# How large an interlayer offset a lowered Schottky barrier can pay for

**The claim.** A rectangular interlayer of thickness $t$ and tunnelling mass $m$ lowers the electron barrier of a metal contact to an n-type semiconductor by $\Delta>0$. With equal prefactors, the thermionic contact resistivity falls if and only if the interlayer's conduction-band offset $\phi$ obeys

$$\phi<\phi_{\max}=\frac{\hbar^2}{8mt^2}\left(\frac{\Delta}{k_BT}\right)^2 .$$

The comments below supply the premises and steps behind each phrase of this claim.

## "Offset": measured from which level?

Let $\Phi_0$ be the height of the semiconductor's conduction-band edge at the bare interface, measured from the metal Fermi level at zero bias. With the interlayer this height is $\Phi_1=\Phi_0-\Delta$, where $0<\Delta<\Phi_0$.

The offset $\phi>0$ is the height of the interlayer's conduction-band edge above the *semiconductor's* conduction-band edge at their common interface. It is not measured from the metal Fermi level. The layer is rectangular, so its band edge is flat at zero bias and lies at

$$\Phi_0-\Delta+\phi$$

above the metal Fermi level. An electron that has just surmounted the semiconductor barrier has an energy near $\Phi_0-\Delta$, and the height still in its way is $\phi$.

## "Thermionic": where the Boltzmann factor comes from

Premises:

- Electrons cross the contact elastically and with conserved in-plane wave vector.
- Those with energy below the semiconductor's interface band edge do not contribute.
- The semiconductor valleys are parabolic, with principal axes along the interface normal $x$ and the in-plane directions $y,z$.
- The transmission probability $\mathcal T$ depends on the normal energy $E\ge 0$ alone, counted from the interface band edge.
- Both reservoirs are described by Boltzmann factors at these energies.

For one valley, the in-plane states contribute

$$\int\!\frac{dk_y\,dk_z}{(2\pi)^2}\,\exp\!\left[-\frac{\hbar^2}{2k_BT}\left(\frac{k_y^2}{m_y}+\frac{k_z^2}{m_z}\right)\right]=\frac{\sqrt{m_ym_z}\,k_BT}{2\pi\hbar^2}.$$

Along the normal, $v_x\,dk_x=dE/\hbar$. The velocity therefore cancels the one-dimensional density of states. With two spins and charge magnitude $q$, the current density carried from metal to semiconductor is

$$J_0=\frac{2q}{2\pi\hbar}\sum_{\text{valleys}}\frac{\sqrt{m_ym_z}\,k_BT}{2\pi\hbar^2}\int_0^\infty \mathcal T(E)\,e^{-(\Phi+E)/k_BT}\,dE .$$

Define the thermal average and the Richardson constant by

$$\langle\mathcal T\rangle=\int_0^\infty \mathcal T(uk_BT)\,e^{-u}\,du,\qquad A=\frac{qk_B^2}{2\pi^2\hbar^3}\sum_{\text{valleys}}\sqrt{m_ym_z}.$$

Then

$$J_0=AT^2e^{-\Phi/k_BT}\langle\mathcal T\rangle .$$

Here $\Phi$ is $\Phi_0$ or $\Phi_1$. The constant $A$ belongs to the semiconductor and is the same for both contacts.

## "Resistivity": why the division of the voltage drops out

Count $V$ as positive when it raises the semiconductor's electron electrochemical potential by $qV$ above the metal's. Take the resulting current magnitude as positive. The flow out of the semiconductor then carries an additional factor $e^{qV/k_BT}$, and the net current density is

$$J(V)=J_0(V)\left(e^{qV/k_BT}-1\right).$$

Part of $V$ may fall across the interlayer, so both the barrier and the transmission may depend on $V$. That dependence sits in $J_0(V)$. Differentiation gives

$$\frac{dJ}{dV}=J_0'(V)\left(e^{qV/k_BT}-1\right)+J_0(V)\,\frac{q}{k_BT}\,e^{qV/k_BT}.$$

At $V=0$ the first term vanishes for any differentiable $J_0(V)$. The contact resistivity, defined as the inverse slope at zero bias, is therefore

$$\rho=\left(\frac{dJ}{dV}\right)^{-1}_{V=0}=\frac{k_B}{qAT}\,\frac{e^{\Phi/k_BT}}{\langle\mathcal T\rangle}.$$

Zero-bias values of $\Phi$ and $\mathcal T$ suffice. With index 0 for the bare contact and 1 for the contact with interlayer,

$$\frac{\rho_1}{\rho_0}=e^{-\Delta/k_BT}\,\frac{\langle\mathcal T_0\rangle}{\langle\mathcal T_1\rangle}.$$

## "Tunnelling mass": where the second exponential comes from

Inside the layer an electron at the semiconductor band edge ($E=0$, zero in-plane wave vector) obeys

$$-\frac{\hbar^2}{2m}\psi''+\phi\,\psi=0 .$$

Its solutions are $e^{\pm\kappa x}$ with

$$\kappa=\frac{\sqrt{2m\phi}}{\hbar}.$$

The decaying amplitude shrinks by $e^{-\kappa t}$ across the layer, and its square by $e^{-2\kappa t}$. The equal-prefactor premise assigns the whole change of transmission to this factor:

$$\langle\mathcal T_1\rangle=e^{-2\kappa t}\,\langle\mathcal T_0\rangle .$$

Hence

$$\frac{\rho_1}{\rho_0}=\exp\!\left(\frac{2t\sqrt{2m\phi}}{\hbar}-\frac{\Delta}{k_BT}\right).$$

## "If and only if": the squaring step and its sign condition

The exponential function is increasing, so $\rho_1<\rho_0$ is equivalent to

$$\frac{2t\sqrt{2m\phi}}{\hbar}<\frac{\Delta}{k_BT}.$$

The left side is positive. For $\Delta>0$ the right side is positive too, and squaring preserves the inequality in both directions:

$$\frac{8mt^2\phi}{\hbar^2}<\left(\frac{\Delta}{k_BT}\right)^2 .$$

Division by $8mt^2/\hbar^2$ gives $\phi<\phi_{\max}$.

The condition $\Delta>0$ cannot be dropped. For $\Delta<0$ the squared formula would still return a positive number, whereas the unsquared inequality has no solution.

## The bound as a scale for the gain

At fixed $t$, $m$, $\Delta$ and $T$, the definition of $\phi_{\max}$ gives $2\kappa t=(\Delta/k_BT)\sqrt{\phi/\phi_{\max}}$. The resistivity ratio becomes

$$\frac{\rho_1}{\rho_0}=\exp\!\left[-\frac{\Delta}{k_BT}\left(1-\sqrt{\frac{\phi}{\phi_{\max}}}\right)\right].$$

An offset of one quarter of $\phi_{\max}$ thus forfeits half of the exponent gained by lowering the barrier. Solved for thickness, the same criterion reads

$$t<t_{\max}=\frac{\hbar}{2\sqrt{2m\phi}}\,\frac{\Delta}{k_BT}.$$

This form compares layers at a given $\Delta$. If the lowering varies with thickness, $\Delta(t)$ must be inserted and the inequality solved for $t$ again.

## "Equal prefactors": what the phrase demands

Suppose instead that $\langle\mathcal T_1\rangle=\gamma e^{-2\kappa t}\langle\mathcal T_0\rangle$ with a fixed $\gamma>0$. The condition for improvement becomes $2\kappa t<\Delta/k_BT+\ln\gamma$. If the right side is positive,

$$\phi<\frac{\hbar^2}{8mt^2}\left(\frac{\Delta}{k_BT}+\ln\gamma\right)^2 .$$

If it is zero or negative, no positive offset gives an improvement.

Wave matching shows what $\gamma$ contains. Let the semiconductor occupy $x<0$, the layer $0<x<t$ and the metal $x>t$. Take $\psi$ and $\eta=\hbar\psi'/m(x)$ as continuous, where $m(x)$ is the local mass. Let $v_1$ and $v_3$ be the normal velocities in semiconductor and metal, and set $w=\hbar\kappa/m$, $C=\cosh\kappa t$, $S=\sinh\kappa t$.

A transmitted wave of amplitude $\tau$ has $\psi(t)=\tau$ and $\eta(t)=iv_3\tau$. Propagation back through the layer gives

$$\psi(0)=C\psi(t)-\frac{S}{w}\eta(t),\qquad \eta(0)=-wS\psi(t)+C\eta(t).$$

An incident wave of unit amplitude and a reflected wave of amplitude $r$ give $\psi(0)=1+r$ and $\eta(0)=iv_1(1-r)$. Eliminating $r$,

$$2=\psi(0)+\frac{\eta(0)}{iv_1}=\tau\left[\left(1+\frac{v_3}{v_1}\right)C+i\left(\frac{w}{v_1}-\frac{v_3}{w}\right)S\right].$$

The transmission probability is the ratio of transmitted to incident flux:

$$\mathcal T_1=\frac{v_3}{v_1}|\tau|^2=\frac{4v_1v_3}{(v_1+v_3)^2C^2+(w-v_1v_3/w)^2S^2}.$$

Setting $t=0$ gives the bare contact, $\mathcal T_0=4v_1v_3/(v_1+v_3)^2$, if $v_3$ is taken to be the same in both contacts. Each probability vanishes at the band edge, where $v_1\to0$. Their ratio does not:

$$\lim_{v_1\to0}\frac{\mathcal T_1}{\mathcal T_0}=\frac{1}{C^2+g^2S^2},\qquad g=\frac{w}{v_3}.$$

For $\kappa t\to\infty$ this ratio approaches $\gamma e^{-2\kappa t}$ with $\gamma=4/(1+g^2)$. At any thickness it equals $e^{-2\kappa t}$ when $C^2+g^2S^2=(C+S)^2$, that is, when

$$g^2=1+2\coth\kappa t .$$

In this matching model, "equal prefactors" is therefore a condition on velocities, which tends to $w=\sqrt3\,v_3$ for a thick layer.

If the ratio of thermal averages is replaced by this band-edge ratio, the condition for improvement is $C^2+g^2S^2<e^{\Delta/k_BT}$. With $C^2=1+S^2$ it becomes

$$(1+g^2)\sinh^2\kappa t<e^{\Delta/k_BT}-1 .$$

Since $w=\sqrt{2\phi/m}$ at the band edge, $g^2=2\phi/(mv_3^2)$ grows with $\phi$. The left side increases steadily with $\phi$, so there is one threshold.

## Electrons above the band edge

The decay constant was evaluated at $E=0$, although emitted electrons have a spread of normal energies. Keep a common prefactor $P(E)\ge0$, not identically zero, so that $\mathcal T_0=P(E)$ and $\mathcal T_1=P(E)e^{-2\kappa(E)t}$, with

$$\kappa(E)=\frac{\sqrt{2m(\phi-E)}}{\hbar}\quad(E<\phi),\qquad \kappa(E)=0\quad(E\ge\phi).$$

Then $\langle\mathcal T_1\rangle/\langle\mathcal T_0\rangle$ is a weighted average of $e^{-2\kappa(E)t}$ with non-negative weights. Because $\kappa(E)\le\kappa(0)$, this average is at least $e^{-2\kappa(0)t}$. Every offset below $\phi_{\max}$ therefore still lowers the resistivity. In this refined model the bound is sufficient, and the threshold cannot lie below it.

For constant $P$ and $\phi=\phi_{\max}$, write $\delta=\Delta/k_BT$ and $b=\phi_{\max}/k_BT$. Since $2\kappa(0)t=\delta$ there, the resistivity ratio is $1/G$ instead of 1, with

$$G=\int_0^b\exp\!\left[-u+\delta\left(1-\sqrt{1-u/b}\right)\right]du+e^{\delta-b}.$$

The last term comes from electrons with $E>\phi_{\max}$. It equals $e^{-(\phi_{\max}-\Delta)/k_BT}$ and is small if $\phi_{\max}-\Delta\gg k_BT$. Under this condition, dropping the last term, expanding the square root to first order and extending the integral to infinity gives

$$G\approx\frac{1}{1-\Delta/(2\phi_{\max})},\qquad \phi_{\max}-\Delta\gg k_BT.$$

## Numerical illustration: a 1.5 nm oxide on n-type silicon

The geometry is that of a Ta₂O₅ layer of thickness 1.5 nm between a metal and n-type silicon at 300 K. The electronic parameters are those of a model oxide contact: an assumed tunnelling mass of 0.3 free-electron masses, an assumed bare barrier $\Phi_0$ of 0.6 eV and an assumed lowering $\Delta$ of 0.3 eV. The results belong to this model and are not properties of Ta₂O₅.

The lowering amounts to $\Delta/k_BT$ = 11.6, and the bound is

$$\phi_{\max}=\frac{\hbar^2}{8mt^2}\left(\frac{\Delta}{k_BT}\right)^2,$$

which evaluates to **1.90 eV**. At this threshold the oxide's conduction-band edge lies 2.20 eV above the metal Fermi level.

Two assumed offsets, one on each side of the bound, give:

| Offset $\phi$ (eV) | $2\kappa t$ | $\rho_1/\rho_0$ | Result |
|---|---|---|---|
| 0.5 | 5.95 | 0.00351 | resistivity falls |
| 2.5 | 13.3 | 5.51 | resistivity rises |

At the larger offset, the same lowering would pay off for a layer thinner than 1.31 nm.

How large an offset can the lowering pay for as the layer gets thicker? The curves show $\phi_{\max}$ against $t$ for three values of $\Delta$, at 300 K and a tunnelling mass of 0.3 free-electron masses; below each curve the interlayer lowers the resistivity, above it the resistivity rises. The bound falls steeply with thickness, and the two offsets of the table, marked at 1.5 nm, lie on opposite sides of the curve for $\Delta$ = 0.3 eV.

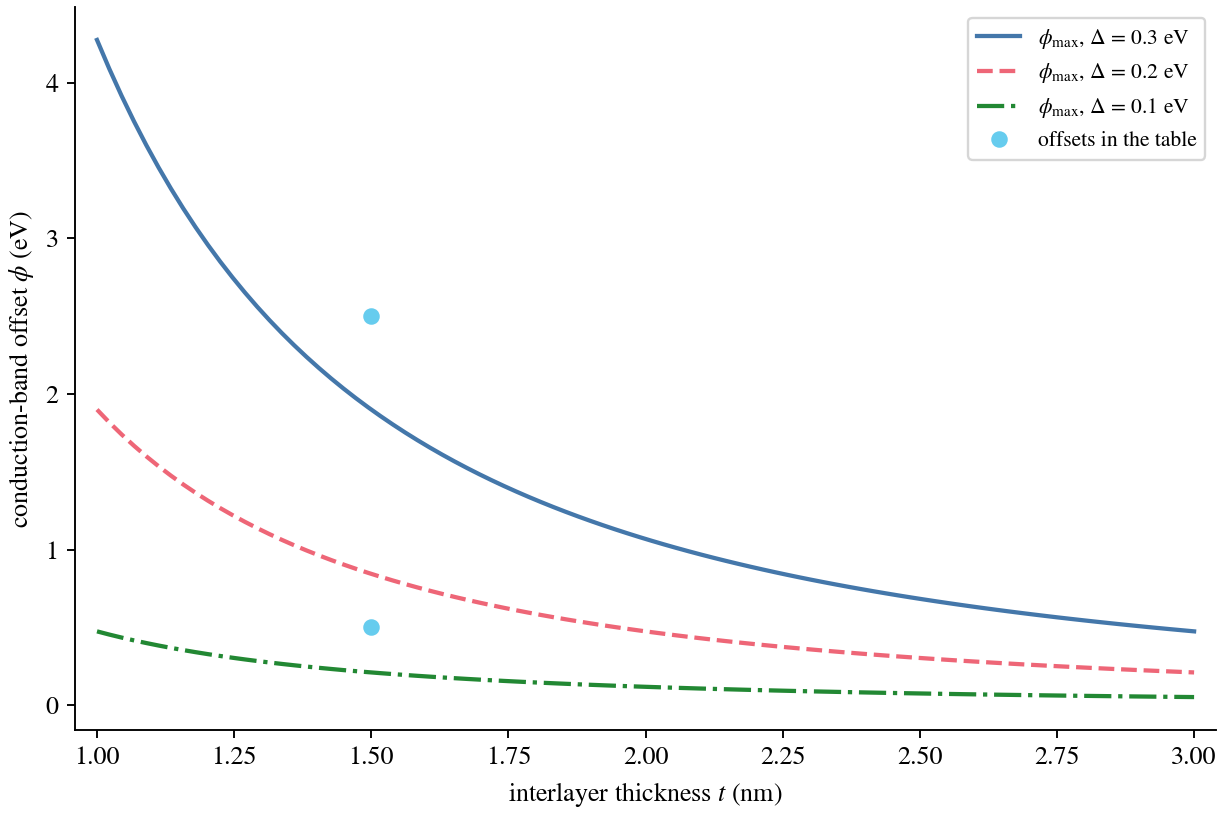

The two refinements can be evaluated for the same contact. Thermal spreading gives $G$ = 1.086, against 1.086 from the first-order formula, so the resistivity ratio at $\phi_{\max}$ is 0.920 instead of 1. For wave matching, an assumed metal-side velocity $v_3$ of 10⁶ m/s moves the band-edge threshold up to 1.96 eV.